## Response of the junction potential between a Watts bath and a potassium sulfate reference

A Watts nickel bath (phase $a$) touches saturated potassium sulfate (phase $b$), the filling solution of a reference electrode. Both liquids are at 298 K. The bath contains 1000 mol/m³ NiSO₄, 200 mol/m³ NiCl₂ and boric acid. The model assigns the saturated reference solution an assumed concentration of 700 mol/m³ K₂SO₄.

**Question.** The potential difference across the liquid junction is $\Delta\phi=\phi_b-\phi_a$. In which direction, and by how much, does it move when one of the following changes is made and everything else is kept?

1. Both liquids are warmed to 328 K.
2. In the bath, 400 mol/m³ of NiSO₄ is replaced by the same amount of NiCl₂.
3. The reference solution is replaced by potassium chloride with the same potassium concentration.
4. The reference solution is diluted to half its concentration.
5. Sulfuric acid is added to the bath, to a concentration of 250 mol/m³.

### Premises and conventions

The salts and the added sulfuric acid are taken as completely dissociated into Ni²⁺, K⁺, H⁺, Cl⁻ and SO₄²⁻, and boric acid as uncharged. Activity coefficients are set to one. The conventional electrical mobility $u_i$ is positive for either sign of charge: in a field $-d\phi/dx$ an ion drifts with velocity $-\mathrm{sgn}(z_i)\,u_i\,d\phi/dx$. Each mobility is the same throughout the junction, and the Nernst–Einstein relation holds:

$$D_i=\frac{RT}{F}\,\frac{u_i}{|z_i|}.$$

The mobilities are assumed parameters of the model. Chloride and sulfate share one value, written $u_-$.

| Ion | Assumed mobility in m²/(V s) |
|---|---|
| Ni²⁺ | 5 × 10⁻⁸ |
| K⁺ | 7.5 × 10⁻⁸ |
| Cl⁻ and SO₄²⁻ | 8 × 10⁻⁸ |
| H⁺ | 3.5 × 10⁻⁷ |

Henderson's premise concerns the profiles. Across the junction every composition is a linear mixture of the two end solutions,

$$c_i(\xi)=c_{ia}+\xi\,(c_{ib}-c_{ia}),\qquad 0\le\xi\le1 .$$

Both end solutions are electroneutral, so each mixture is electroneutral too.

### From zero current to the junction potential

The flux of ion $i$ from diffusion and migration is

$$N_i=-D_i\frac{dc_i}{dx}-\mathrm{sgn}(z_i)\,u_i c_i\frac{d\phi}{dx}.$$

A common flow velocity $v$ would add $v c_i$ to each flux. Its contribution to the current, $Fv\sum z_i c_i$, vanishes by electroneutrality.

The current density is $i=F\sum z_iN_i$. In the diffusion term, $z_iD_i=(RT/F)\,\mathrm{sgn}(z_i)\,u_i$, so the magnitude of the charge number cancels. In the migration term, $z_i\,\mathrm{sgn}(z_i)=|z_i|$, so it remains. Two sums therefore describe each solution:

$$s=F\sum_i \mathrm{sgn}(z_i)\,u_ic_i,\qquad \kappa=F\sum_i|z_i|\,u_ic_i .$$

Here $\kappa$ is the conductivity. The signed sum $s$ has the same unit and measures the excess of cation over anion contributions to diffusion. With these sums,

$$i=-\frac{RT}{F}\frac{ds}{dx}-\kappa\frac{d\phi}{dx}.$$

A voltmeter that draws no current imposes $i=0$, hence $d\phi=-(RT/F)\,ds/\kappa$. Both $s$ and $\kappa$ are linear in $\xi$, which gives

$$\Delta\phi=-\frac{RT}{F}(s_b-s_a)\int_0^1\frac{d\xi}{\kappa_a+\xi(\kappa_b-\kappa_a)} .$$

The integral equals $\ln(\kappa_b/\kappa_a)/(\kappa_b-\kappa_a)$. Written out in concentrations, the result is the Henderson equation:

$$\phi_b-\phi_a=\frac{RT}{F}\;\frac{\sum_i\mathrm{sgn}(z_i)\,u_i(c_{ib}-c_{ia})}{\sum_i|z_i|\,u_i(c_{ib}-c_{ia})}\;\ln\frac{\sum_i|z_i|\,u_ic_{ia}}{\sum_i|z_i|\,u_ic_{ib}} .$$

When $\kappa_a=\kappa_b$, the quotient is replaced by its limit, which the integral supplies directly.

### A form suited to predictions

The logarithmic mean of the two conductivities is

$$\bar\kappa=\frac{\kappa_b-\kappa_a}{\ln(\kappa_b/\kappa_a)},\qquad \frac1{\bar\kappa}=\int_0^1\frac{d\xi}{\kappa_a+\xi(\kappa_b-\kappa_a)} .$$

The Henderson equation then reads

$$\boxed{\;\Delta\phi=\frac{RT}{F}\,\frac{s_a-s_b}{\bar\kappa}\;}$$

Three rules follow.

- **Sign.** Since $\bar\kappa$ is positive, $\Delta\phi$ has the sign of $s_a-s_b$. If $s_b>s_a$, diffusion carries positive charge from the reference solution into the bath, and the reference solution must sit at the lower potential to cancel that current.
- **Conductivity.** The integrand of $1/\bar\kappa$ falls when either $\kappa_a$ or $\kappa_b$ rises. A higher conductivity on either side therefore raises $\bar\kappa$ and, at fixed nonzero $s_a-s_b$, reduces the magnitude of $\Delta\phi$.
- **Common factors.** If all mobilities, or all concentrations on both sides, are multiplied by one factor, $s_a-s_b$ and $\bar\kappa$ grow alike and $\Delta\phi$ is unchanged.

Boric acid has $z=0$ and enters neither sum. At fixed ionic concentrations and mobilities, its amount has no effect on $\Delta\phi$.

### The starting point

Let $c_S$ and $c_C$ be the concentrations of NiSO₄ and NiCl₂ in the bath, and $c_R$ that of K₂SO₄ in the reference solution. Counting ions gives

$$\begin{aligned}
s_a/F&=u_{\rm Ni}(c_S+c_C)-u_-(c_S+2c_C),\\
\kappa_a/F&=2(u_{\rm Ni}+u_-)(c_S+c_C),\\
s_b/F&=(2u_{\rm K}-u_-)\,c_R,\\
\kappa_b/F&=2(u_{\rm K}+u_-)\,c_R .
\end{aligned}$$

| Solution | $s$ in S/m | $\kappa$ in S/m |
|---|---|---|
| Watts bath, $a$ | −5.02 | 30.1 |
| Potassium sulfate, $b$ | 4.73 | 20.9 |

The signed sum is negative in the bath and positive in the reference solution. The two differences in composition thus act together: both make $s_a-s_b$ negative. With $\bar\kappa=$ 25.2 S/m, the junction potential is

$$\Delta\phi=\;$$ −9.91 mV.

The reference solution is at the lower potential. In a measurement of the nickel electrode against the reference electrode, the path crosses the junction from $a$ to $b$, so the junction contributes $\phi_a-\phi_b=-\Delta\phi$ to the reading. That contribution is 9.91 mV.

### Change 1: a warmer junction

**Reasoning.** Let the concentrations stay fixed and let warming multiply every mobility by one common factor, assumed to be 1.6. By the third rule this factor cancels. What remains is the prefactor $RT/F$, so $\Delta\phi$ is proportional to $T$. The sign stays negative and the magnitude grows in the ratio of the absolute temperatures.

**Calculation.**

$$\Delta\phi'=\Delta\phi\,\frac{T'}{T}$$

The ratio is 1.10, and the new potential is −10.9 mV. The shift is −0.998 mV. The result does not depend on the value assumed for the common mobility factor.

### Change 2: chloride for sulfate in the bath

**Reasoning.** Replacing an amount $x$ of NiSO₄ by NiCl₂ leaves the nickel concentration as it was. It removes $x$ of sulfate and adds $2x$ of chloride. The anionic charge is unchanged, and because the two anions share one mobility, $\kappa_a$ is unchanged as well. The signed sum counts ions rather than charges, so it falls:

$$\delta s_a=F\,(u_-x-2u_-x)=-Fu_-x .$$

The bath becomes a stronger source of diffusing anions. With $s_a$ lower, $\Delta\phi$ becomes more negative, in proportion to $x$.

**Calculation.** Since $\bar\kappa$ is fixed,

$$\delta(\Delta\phi)=-\frac{RT}{F}\,\frac{Fu_-x}{\bar\kappa}.$$

For $x=$ 400 mol/m³ the shift is −3.14 mV, and the junction potential becomes −13.1 mV.

### Change 3: potassium chloride as the reference solution

**Reasoning.** The same exchange now takes place on the other side. Each sulfate ion of the reference solution gives way to two chloride ions at constant potassium concentration. The conductivity $\kappa_b$ stays the same, while $s_b$ falls by $Fu_-c_R$. Since $s_b$ enters with a minus sign, the shift is positive and the magnitude of the negative junction potential at first decreases. Whether it passes through zero depends on the new signed sum,

$$s_b'=2F(u_{\rm K}-u_-)\,c_R .$$

The assumed mobilities of K⁺ and Cl⁻ lie close together, so their contributions nearly cancel. The value of $s_b'$ is −0.675 S/m, still above $s_a$. Hence $\Delta\phi$ remains negative.

**Calculation.**

$$\delta(\Delta\phi)=+\frac{RT}{F}\,\frac{Fu_-c_R}{\bar\kappa}$$

The shift is 5.50 mV and the new potential is −4.42 mV, less than half the original magnitude. What remains comes mainly from the bath, whose signed sum the exchange has not touched.

Changes 2 and 3 obey one law. Exchanging sulfate for chloride at constant charge moves $\Delta\phi$ down when it is done in the bath and up when it is done in the reference solution, by equal amounts per mole of sulfate.

### Change 4: a diluted reference solution

**Reasoning.** Dilution reduces $s_b$, which weakens the diffusion of positive charge into the bath and tends to reduce $|\Delta\phi|$. It also reduces $\kappa_b$ and with it $\bar\kappa$, which tends to increase $|\Delta\phi|$. The two tendencies oppose each other, so their relative strengths must be compared.

Let $c_R$ be multiplied by $q$. Then $s_b$ and $\kappa_b$ are multiplied by $q$, while $s_a$ and $\kappa_a$ stay fixed. The logarithmic derivative at the starting point $q=1$ is

$$\frac{d\ln|\Delta\phi|}{d\ln q}=\frac{s_b}{s_b-s_a}-\left[\frac{\kappa_b}{\kappa_b-\kappa_a}-\frac1{\ln(\kappa_b/\kappa_a)}\right].$$

The first term is the relative response of $s_b-s_a$, equal to 0.485. The bracket is the relative response of $\bar\kappa$, equal to 0.470. Their difference is 0.0153. It is positive, so a slight dilution reduces the magnitude, and it is small, so the reduction is weak.

A large dilution has the opposite effect. As $q\to0$, the difference $s_a-s_b$ tends to the negative value $s_a$, while $\bar\kappa$ tends to zero as $\kappa_a/\ln[\kappa_a/(q\kappa_b)]$. The magnitude therefore grows without bound, and between the two regimes it passes through a minimum.

**Calculation.** With $q\kappa_b$ and $qs_b$ in place of $\kappa_b$ and $s_b$, the logarithmic derivative vanishes at $q=$ 0.912, that is, at 638 mol/m³ K₂SO₄. There the potential is −9.906 mV, compared with −9.913 mV at the start.

Dilution to half goes past this minimum. The potential becomes −10.2 mV, a shift of −0.283 mV. The final effect is a small increase in magnitude, although the first step of the dilution acts the other way. A prediction from the initial slope alone would have the wrong sign.

### Change 5: acid in the bath

**Reasoning.** Each mole of fully dissociated H₂SO₄ adds two moles of H⁺ and one of SO₄²⁻. At acid concentration $c_A$, the bath sums become

$$s_a'=s_a+F(2u_{\rm H}-u_-)c_A,\qquad \kappa_a'=\kappa_a+2F(u_{\rm H}+u_-)c_A .$$

The assumed proton mobility exceeds that of the anions, so $s_a$ rises and $\Delta\phi$ moves in the positive direction. It reaches zero when $s_a'=s_b$:

$$c_A^*=\frac{s_b-s_a}{F(2u_{\rm H}-u_-)} .$$

The conductivities do not enter this condition. Beyond $c_A^*$ the outward diffusion of protons dominates, and the reference solution is at the higher potential. The rise in $\kappa_a$ raises $\bar\kappa$ and holds the positive value below the one that the change in $s_a$ alone would give.

**Calculation.** The sign reverses at $c_A^*=$ 163 mol/m³. The stated addition of 250 mol/m³ exceeds this, so the potential must be positive. At the original $\bar\kappa$ it would be 5.30 mV. With the new conductivity of the bath it is 3.97 mV, a total shift of 13.9 mV.

The acid concentration $c_A$ is varied in the plot of $\Delta\phi$, while the temperature of 298 K, the salt concentrations of the bath, the reference solution with 700 mol/m³ K₂SO₄ and all mobilities are held fixed. The curve with the new bath conductivity and the straight line at the original $\bar\kappa$ cross zero together at $c_A^*$. On either side of this crossing, the added conductivity keeps the potential closer to zero.

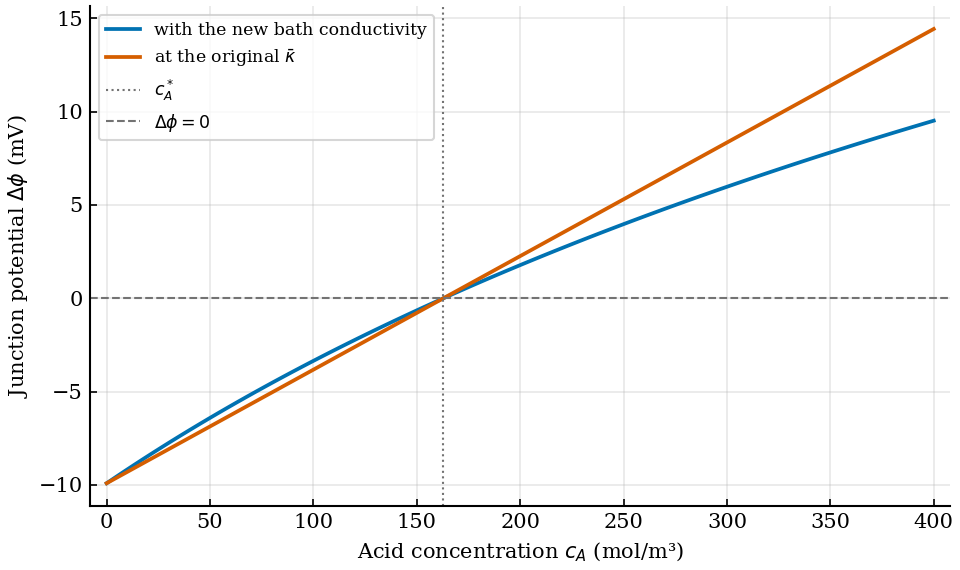

### Answers compared

| Change | Quantity that responds | New $\Delta\phi$ in mV | Shift in mV |
|---|---|---|---|
| 1. Warming | $RT/F$ | −10.9 | −0.998 |
| 2. Chloride for sulfate in the bath | $s_a$ falls | −13.1 | −3.14 |
| 3. Potassium chloride as reference | $s_b$ falls | −4.42 | 5.50 |
| 4. Reference diluted to half | $s_b$ and $\bar\kappa$ fall | −10.2 | −0.283 |
| 5. Acid in the bath | $s_a$ and $\bar\kappa$ rise | 3.97 | 13.9 |

The junction's contribution to the reading of the nickel electrode shifts by the opposite amount in each row. These values belong to the model with its assumed mobilities and its assumed saturation concentration. The order of reasoning follows from the boxed equation: the new value of $s_a-s_b$ fixes the sign of the potential, and the change in $\bar\kappa$ then corrects its size. Where the two act against each other on the magnitude, as in the dilution, the finite change has to be calculated.